\section*{Repairable yield with clustered defects: limits and scaling}

\subsection*{1. Model and variables}

Premises for one SRAM macro:
\begin{itemize}
\item The defect count $K$ is Poisson with mean $mg$. The factor $g$ varies from macro to macro with a gamma density of mean 1 and shape $a>0$.
\item Each defect uses up one spare. The $S$ spares are good and interchangeable, so the macro is repairable if and only if $K\le S$.
\end{itemize}

\textbf{Dimensions.} Let $A$ be the critical area and $D$ the mean defect density. They enter through the pure number $m=AD$. Since $a$ and $S$ are also pure numbers, $Y=Y(m,a,S)$: doubling $A$ and halving $D$ leaves $Y$ unchanged if $a$ and $S$ are fixed.

Averaging the Poisson probability over $g$ gives
\begin{equation}
P_k=\int_0^\infty \frac{e^{-mg}(mg)^k}{k!}\,\frac{a^a g^{a-1}e^{-ag}}{\Gamma(a)}\,dg
=\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\,\frac{(m/a)^k}{(1+m/a)^{a+k}},
\end{equation}
\begin{equation}
Y=\sum_{k=0}^{S}P_k,\qquad L=1-Y .
\end{equation}
The variance of $K$ is $m+m^2/a$. Its two terms are equal at $m=a$, which makes $u=m/a$ the natural clustering variable. Also define $q=m/(a+m)=u/(1+u)$.

\textbf{Integral form.} Differentiating the Poisson sum with respect to $m$ telescopes it to $-g\,e^{-mg}(mg)^S/S!$. Averaging over $g$,
\begin{equation}
\frac{\partial Y}{\partial m}=-\frac{S+1}{m}\,P_{S+1}.
\end{equation}
With $L=0$ at $m=0$, integration gives
\begin{equation}
L=C\int_0^{m/a}\frac{v^S\,dv}{(1+v)^{a+S+1}},\qquad C=\frac{\Gamma(a+S+1)}{S!\,\Gamma(a)} .
\end{equation}
The same integral from $0$ to $\infty$ equals $1/C$, so $Y$ is $C$ times the integral from $m/a$ to $\infty$.

\textbf{Crossover convention.} Unless stated otherwise, a crossover is the point where the first correction equals the leading term in magnitude.

\subsection*{2. Mean defect number $m$, at fixed $a$ and $S$}

\textbf{Small $m$.} Expand $(1+v)^{-a-S-1}=1-(a+S+1)v+\dots$ under the integral for $L$:
\begin{equation}
L=\frac{\Gamma(a+S+1)}{(S+1)!\,\Gamma(a)}\left(\frac ma\right)^{S+1}
\left[1-\frac{(S+1)(a+S+1)}{S+2}\,\frac ma+O(m^2)\right].
\end{equation}
Each spare raises the power of $m$ by one. The crossover is
\begin{equation}
m_1=\frac{a(S+2)}{(S+1)(a+S+1)} .
\end{equation}

\textbf{Large $m$.} In the integral for $Y$, write the integrand as $v^{-a-1}(1+1/v)^{-a-S-1}$ and expand in $1/v$:
\begin{equation}
Y=\frac{\Gamma(a+S+1)}{S!\,\Gamma(a+1)}\left(\frac am\right)^{a}
\left[1-\frac{a(a+S+1)}{a+1}\,\frac am+O(m^{-2})\right].
\end{equation}
The exponent $-a$ does not depend on $S$; spares change the prefactor. The crossover is
\begin{equation}
m_2=\frac{a^2(a+S+1)}{a+1} .
\end{equation}

\subsection*{3. Cluster parameter $a$, at fixed $m>0$ and $S$}

\textbf{Large $a$ (weak clustering).} Let $F(m)=e^{-m}\sum_{k=0}^{S}m^k/k!$ be the Poisson yield. Then $Y$ is the average of $F(mg)$. Expand about $g=1$, using the variance $1/a$ of $g$. The third and fourth central moments are $O(a^{-2})$ and the fourth derivative of $F$ is bounded, so
\begin{equation}
Y=F(m)+\frac{m^2}{2a}F''(m)+O(a^{-2})
=F(m)+\frac{e^{-m}m^{S+1}(m-S)}{2a\,S!}+O(a^{-2}).
\end{equation}
In this regime clustering lowers the yield for $m<S$ and raises it for $m>S$. The correction equals the Poisson loss in magnitude at
\begin{equation}
a_1=\frac{e^{-m}m^{S+1}|m-S|}{2\,S!\,[1-F(m)]} .
\end{equation}
For $m\to0$ and $S\ge1$, $1-F\to m^{S+1}/(S+1)!$ to leading order, hence $a_1\to S(S+1)/2$.

\textbf{Small $a$ (strong clustering).} Here $P_0=e^{-a\ln(1+m/a)}=1-a\ln(m/a)+O(a^2\ln^2a)$, and $P_k=a/k+O(a^2|\ln a|)$ for $k\ge1$. With $H_S=\sum_{k=1}^{S}1/k$ and $H_0=0$,
\begin{equation}
Y=1-a\left[\ln\frac ma-H_S\right]+O(a^2\ln^2 a).
\end{equation}
The bracket vanishes at $a_2=m\,e^{-H_S}$. Since the true loss is positive, the truncated form fails at and above $a_2$, which serves as the crossover marker on this side.

\textbf{Between the limits.} Take $0<m<S$. Then $Y\to1$ for $a\to0$, $Y\to F<1$ for $a\to\infty$, and $Y<F$ at large finite $a$. By continuity $Y$ has a minimum at some finite $a>0$.

\subsection*{4. Number of spares $S$, at fixed $m$ and $a$}

\textbf{Small $S$.} Without spares $Y=P_0=(1+m/a)^{-a}$. The first spare adds $P_1$, a relative gain of
\begin{equation}
\frac{P_1}{P_0}=\frac{m}{1+m/a}<a .
\end{equation}
The gain reaches one at $m=a/(a-1)$ if $a>1$. For $a\le1$ the first spare cannot double the yield.

\textbf{Large $S$.} Factor $P_{S+1}$ out of the tail:
\begin{equation}
L=P_{S+1}\sum_{j=0}^{\infty}q^j\prod_{i=1}^{j}\frac{a+S+i}{S+1+i}.
\end{equation}
The product is $1+(a-1)j/(S+2)+O(S^{-2})$ at fixed $j$, and the factor $q^j$ makes the sums converge. With $\sum_j jq^j=q/(1-q)^2$ and $q/(1-q)=m/a$,
\begin{equation}
L=P_{S+1}\left(1+\frac ma\right)\left[1+\frac{(a-1)m}{a(S+2)}+O(S^{-2})\right].
\end{equation}
The crossover is $S+2=|a-1|\,m/a$. For $a=2$ the product equals $1+j/(S+2)$, so the two written terms give $L$ without remainder.

One further spare multiplies $L$ by a factor that tends to $q$. A tenfold lower loss therefore costs, asymptotically,
\begin{equation}
\Delta S=\frac{\ln 10}{\ln(1+a/m)}
\end{equation}
spares.

\subsection*{5. Numbers for the macro}

Given: $m=0.5$, $a=2$, $S=2$ spare rows. Each defect takes one spare row.
\begin{equation}
P_0=0.6400,\quad P_1=0.2560,\quad P_2=0.0768,\quad Y=0.9728,\quad L=0.0272.
\end{equation}
The two spares raise the yield from $0.6400$ to $0.9728$. The first gives a relative gain of $0.40$. Asymptotically, a tenfold lower loss costs $\Delta S=1.43$ spares.

\begin{center}
\begin{tabular}{lll}
Crossover & Value & Macro \\ \hline
$m_1$, small $m$ & $0.533$ & $m=0.5$ \\
$m_2$, large $m$ & $6.67$ & $m=0.5$ \\
$a_1$, large $a$ & $1.976$ & $a=2$ \\
$a_2$, small $a$ & $0.112$ & $a=2$ \\
$|a-1|m/a$, large $S$ & $0.25$ & $S+2=4$
\end{tabular}
\end{center}

The macro lies just below $m_1$ and just above $a_1$, so neither the small-$m$ nor the large-$a$ leading term suffices. It lies well inside the large-$S$ regime. The loss $L$ from each expansion:

\begin{center}
\begin{tabular}{lll}
Expansion & Leading term & With first correction \\ \hline
Small $m$ & $0.0625$ & $0.0039$ \\
Large $a$ & $0.0144$ & $0.0286$ \\
Large $S$ & $0.0256$ & $0.0272$ \\
Full sum & $0.0272$ & 
\end{tabular}
\end{center}

Since $m<S$, the yield has a minimum in $a$. At $m=0.5$ and $S=2$ it lies at $a=0.145$, with $Y=0.9361$. The macro sits on the large-$a$ side of this minimum, where a local increase of clustering at fixed $m$ lowers the yield.

How does the yield pass from strong to weak clustering? The full sum $Y$ is plotted against $a$ at fixed $m=0.5$ and $S=2$, with the minimum and the macro marked. From the minimum the yield rises towards 1 at small $a$ and towards the Poisson yield $F=0.9856$ at large $a$.

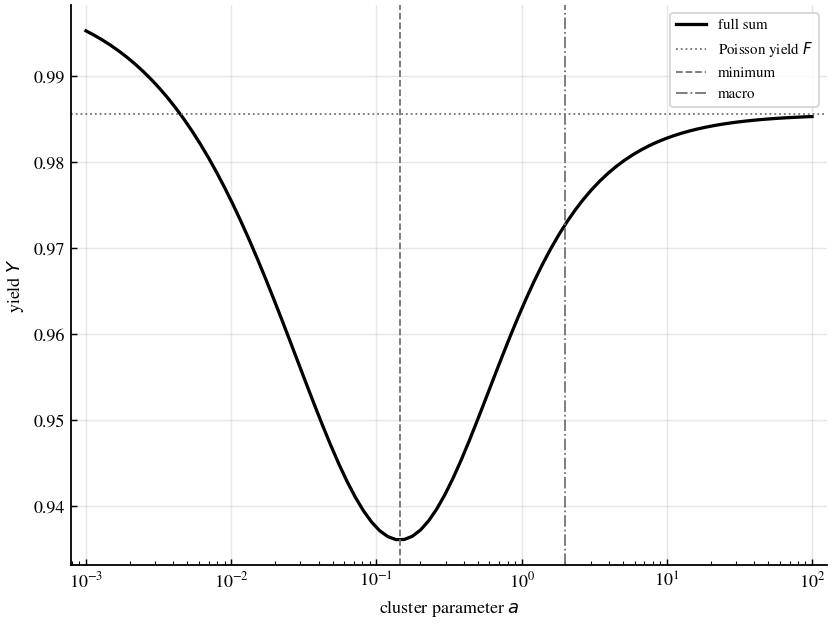

